Dear colleague,

A temperature gradient pushes vortices, and moving vortices produce a transverse voltage. They also carry heat. Both effects are governed by one quantity, the transport entropy S_φ per unit length of vortex. Below I derive the Nernst signal, the Ettingshausen gradient and the Onsager relation between them. I then relate S_φ to the magnetization near the upper critical field, and close with numbers for a model crystal.

1. Premises and conventions

I use SI units and e > 0. The flux quantum is Φ₀ = h/(2e). The field B = B ẑ points along the c axis of the crystal, with B > 0, and all currents and gradients lie in the ab plane, which I take as isotropic. The vortices are straight lines along ẑ with areal density n, and each carries flux Φ₀, so that

B = n Φ₀.   (1)

The vortex liquid is treated as unpinned. Its mean velocity v obeys a balance of forces per unit length of vortex:

η v = Φ₀ J × ẑ − S_φ ∇T.   (2)

Here η is the viscous drag coefficient. The first term on the right is the Lorentz force of the transport current density J. The second is the thermal force, and it defines S_φ. For S_φ > 0 it points towards the cold end. I leave out a Magnus force and the thermoelectric response of normal carriers.

J and the heat current density q are transport currents: circulating magnetization currents and the energy flux that belongs to them have been subtracted. E is the electrochemical field, averaged over many vortices. The response is linear in J, E and ∇T.

2. The field of moving vortices

Take a line of length L along y. Vortices with velocity component v_x cross it at the rate n |v_x| L. Each crossing changes the phase difference between the ends of the line by 2π in magnitude. The Josephson relation 2e|V| = ħ|dθ/dt| then gives

|V| = (2πħ/2e) n |v_x| L = Φ₀ n |v_x| L, hence |E_y| = B |v_x|.

Faraday's law supplies the sign. Let the motion be along x and let nothing vary along y. Conservation of vortices reads ∂B/∂t = −∂(B v_x)/∂x, and Faraday's law reads ∂B/∂t = −∂E_y/∂x. Together they require ∂E_y/∂x = ∂(B v_x)/∂x. The choice E_y = −B v_x would violate this wherever B v_x varies, so E_y = +B v_x. A line parallel to v is not crossed by the mean flow and carries no mean voltage. Isotropy in the plane extends the result to any direction of v:

E = B ẑ × v.   (3)

For in-plane vectors (ẑ × v) × ẑ = v, so (3) can be inverted:

v = E × ẑ / B.   (4)

3. Flux-flow resistivity and Nernst signal

First set ∇T = 0 and J = J x̂. Since x̂ × ẑ = −ŷ, (2) gives v = −(Φ₀J/η) ŷ. Since ẑ × ŷ = −x̂, (3) gives E = (BΦ₀/η) J x̂. The flux-flow resistivity is therefore

ρ_f = B Φ₀/η.   (5)

Now set J = 0 and ∇T = (∂T/∂x) x̂. The force balance gives v_x = −(S_φ/η) ∂T/∂x, and (3) gives

E_y = −(B S_φ/η) ∂T/∂x.

I define the Nernst signal as e_N = E_y/(−∂T/∂x). Replacing B/η by ρ_f/Φ₀, which is (5), we obtain

e_N = B S_φ/η = ρ_f S_φ/Φ₀.   (6)

The drag coefficient enters through ρ_f. If you measure e_N and ρ_f at the same field and temperature, their ratio gives S_φ without a separate value of η.

4. The coefficient α_xy

Write the linear response as

J = σE − α∇T,   q = T α̃E − κ∇T,   (7)

where σ, α and α̃ are 2 × 2 tensors, and κ is a scalar, the thermal conductivity at E = 0. To find σ and α, solve (2) for J × ẑ and take the cross product with ẑ from the left. Because ẑ × (J × ẑ) = J,

J = (η/Φ₀) ẑ × v + (S_φ/Φ₀) ẑ × ∇T.

By (3), ẑ × v = E/B, and therefore

J = E/ρ_f + (S_φ/Φ₀) ẑ × ∇T.   (8)

The components of ẑ × ∇T are (−∂T/∂y, ∂T/∂x). Comparison with (7) gives σ = 1/ρ_f times the unit tensor, α_xx = α_yy = 0, and

α_xy = −α_yx = S_φ/Φ₀.   (9)

The viscosity has dropped out. At E = 0 the vortices stand still on average, by (4), and the transport current is the one whose Lorentz force balances the thermal force.

5. Heat carried by the vortices

Let a moving vortex carry heat Q per unit length. At ∇T = 0 the heat current is q = n Q v. Inserting (1) and (4),

q = (B/Φ₀) Q (E × ẑ)/B = (Q/Φ₀) E × ẑ.

Since E × ẑ = (E_y, −E_x), comparison with (7) gives α̃_xy = Q/(TΦ₀).

So far Q is independent of S_φ. Microscopic reversibility links them. For transport currents in linear response, Onsager's relation in the convention of (7) is

α̃_ij(B) = α_ji(−B).   (10)

Reversing the field replaces ẑ by −ẑ in the Lorentz force and in (3). The steps that led to (8) then give the same expression with the sign of its last term changed, so α_yx(−B) = +S_φ/Φ₀. With this, (10) requires Q/(TΦ₀) = S_φ/Φ₀, that is,

Q = T S_φ,   q = n T S_φ v − κ∇T.   (11)

The entropy that sets the thermal force is the entropy that the vortex transports.

The second law provides a check. The entropy production rate per volume, multiplied by T, is J·E − q·∇T/T. From (3) and (1), J·E = nΦ₀ v·(J × ẑ). By (2) this equals n v·(ηv + S_φ∇T). From (11), q·∇T/T = n S_φ v·∇T − κ|∇T|²/T. The terms with S_φ cancel in the difference:

J·E − q·∇T/T = n η |v|² + κ|∇T|²/T.   (12)

For η > 0 and κ > 0 the right side cannot be negative. The thermal force converts heat into electrical work reversibly, while drag and conduction dissipate.

6. The Ettingshausen gradient

Send a current J = J x̂ through the crystal, keep ∂T/∂x = 0, and let no heat leave through the side faces, so that q_y = 0. The y component of (2) is

v_y = −(Φ₀J + S_φ ∂T/∂y)/η.

Insert this in the y component of (11):

0 = −(n T S_φ/η)(Φ₀J + S_φ ∂T/∂y) − κ ∂T/∂y.

Collect the terms in ∂T/∂y and use nΦ₀ = B:

(κ + n T S_φ²/η) ∂T/∂y = −T (B S_φ/η) J.

The bracket has a direct meaning. At J = 0 the thermal force alone gives v = −(S_φ/η)∇T, and (11) becomes q = −(κ + n T S_φ²/η)∇T. The bracket is thus the thermal conductivity at zero electric current,

κ_J = κ + n T S_φ²/η.   (13)

With (6) the gradient is

∂T/∂y = −T e_N J/κ_J.   (14)

The sign follows the vortices. For J along +x and B along +z they drift towards −y and release heat there, so that side is warmer. Equation (14) also ties your two experiments together: κ_J |∂T/∂y|/J must equal T e_N. This is the Bridgman relation.

7. Transport entropy near the upper critical field

This section uses further premises: mean-field Ginzburg-Landau theory just below B_c2, a field uniform on the scale of the vortex spacing, and a small order parameter ψ. Let N be the spatial average of |ψ|², m* the pair mass, and a and b the Ginzburg-Landau coefficients, with b > 0. The free-energy density relative to the normal state is the spatial average of

a|ψ|² + (b/2)|ψ|⁴ + ψ* (Π²/2m*) ψ,   with Π = −iħ∇ + 2eA.

The components of Π obey [Π_x, Π_y] = −2iħeB. With D = Π_x − iΠ_y and its adjoint D† = Π_x + iΠ_y this yields

Π² = D†D + 2ħeB.

The operator D†D has no negative eigenvalue. It gives zero on functions with Dψ = 0, such as ψ = exp(−eBx²/ħ) in the gauge A = (0, Bx, 0). The lowest kinetic energy is therefore ħeB/m*, and near B_c2 the leading order parameter lies in this lowest Landau level. The normal state becomes unstable when a + ħeB/m* = 0, which defines B_c2 by a = −ħeB_c2/m*.

Let β be the average of |ψ|⁴ divided by N². For a fixed vortex arrangement, a change of B rescales lengths and leaves β unchanged. The average free-energy density is

f = −(ħe/m*)(B_c2 − B) N + (b/2) β N².

Setting ∂f/∂N = 0 gives

N = (ħe/m*)(B_c2 − B)/(bβ).   (15)

The magnetization is M = −df/dB at constant temperature. Since ∂f/∂N = 0, the change of N with B does not contribute, and

M = −(ħe/m*) N.   (16)

Now consider the condensate's part of α_xy, which vanishes with ψ and which (9) expresses through S_φ. I assume that it has an expansion in powers of ψ and ψ*. Invariance under a constant change of phase requires equal numbers of ψ and ψ*, so the leading term contains one of each. In a uniform crystal and a uniform field, the operator between them commutes with magnetic translations. These translations act irreducibly on the lowest Landau level, so by Schur's lemma the operator acts there as a number. The leading term is thus proportional to N, with a coefficient that may be evaluated at B = B_c2(T).

By (16), |M| is proportional to N as well. Hence T α_xy = C(T)|M|, where C(T) is dimensionless, and (9) gives

T S_φ = C(T) Φ₀ |M|.   (17)

The argument fixes the proportionality and leaves C(T) to a microscopic theory of the heat current. With (15) and (16), S_φ falls linearly in B_c2 − B at fixed temperature to leading order.

8. Numbers for a model crystal in the vortex liquid

Consider a model crystal of the YBa₂Cu₃O₇ kind at 85 K in a field of 5 T along c. I assume that this point lies in its unpinned vortex liquid. I also assume a transport entropy S_φ = 2 × 10⁻¹⁴ J/(K m), a drag coefficient η = 5 × 10⁻⁸ kg/(m s), and a thermal conductivity κ = 5 W/(m K) at E = 0. S_φ is put in directly, so (17) is not used here. The results belong to the model and are not measured properties of the compound.

Equation (5) gives a flux-flow resistivity of 20.7 µΩ cm. From (9), α_xy = 9.67 A/(K m). The Nernst signal (6) is

e_N = 2 µV/K.

Apply a gradient of 1 K/mm at J = 0. The vortices drift to the cold end at 0.400 mm/s, and the transverse voltage across a width of 1 mm is 2 µV.

For the reverse experiment, remove the applied gradient and send J = 10⁶ A/m² along x. The vortex term in (13) is 1.64 mW/(m K), and κ_J is κ plus this term. Equation (14) then gives a transverse gradient of magnitude 34.0 K/m, which is a temperature difference of 34.0 mK across the same width, with the warmer side at −y.

With κ_J in (14) the transverse gradient passes through a maximum as S_φ grows, whereas with κ in its place it would keep rising in proportion to S_φ. The figure shows both magnitudes against S_φ, with T = 85 K, B = 5 T, J = 10⁶ A/m², η = 5 × 10⁻⁸ kg/(m s) and κ = 5 W/(m K) held fixed. At the assumed S_φ the two curves are indistinguishable; the maximum lies far above it, at 1.10 × 10⁻¹² J/(K m), where the vortex term in (13) equals κ.

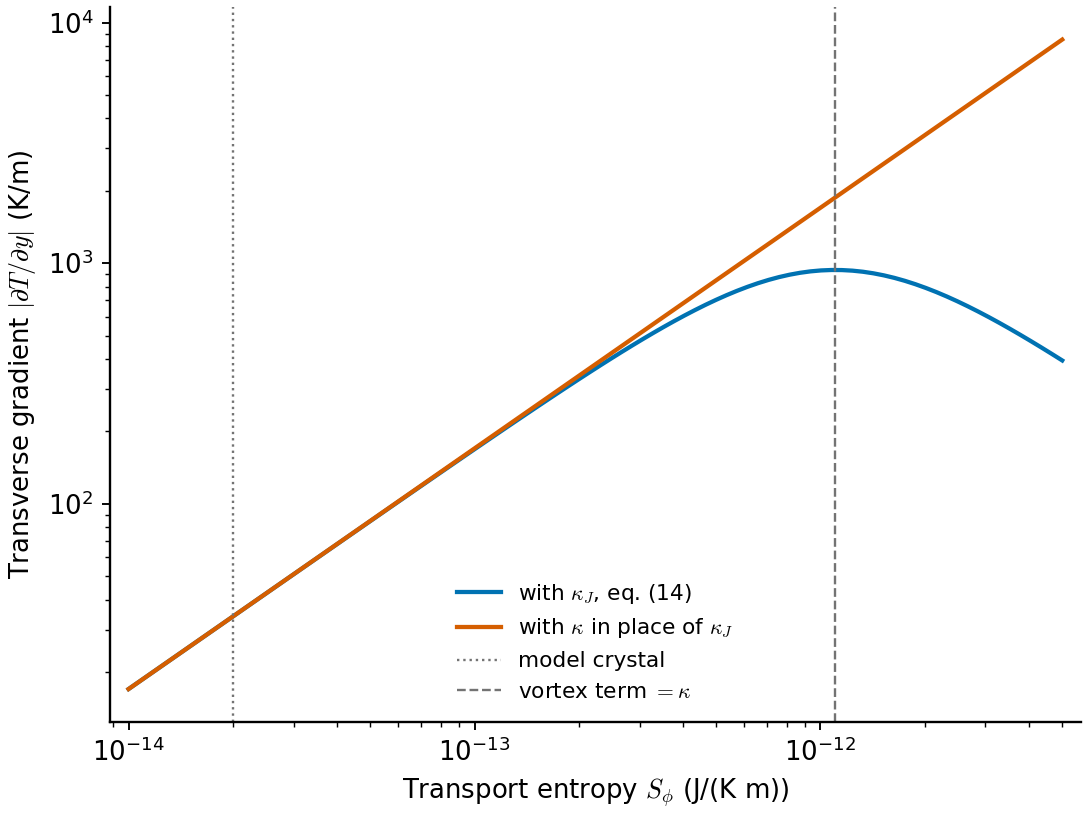

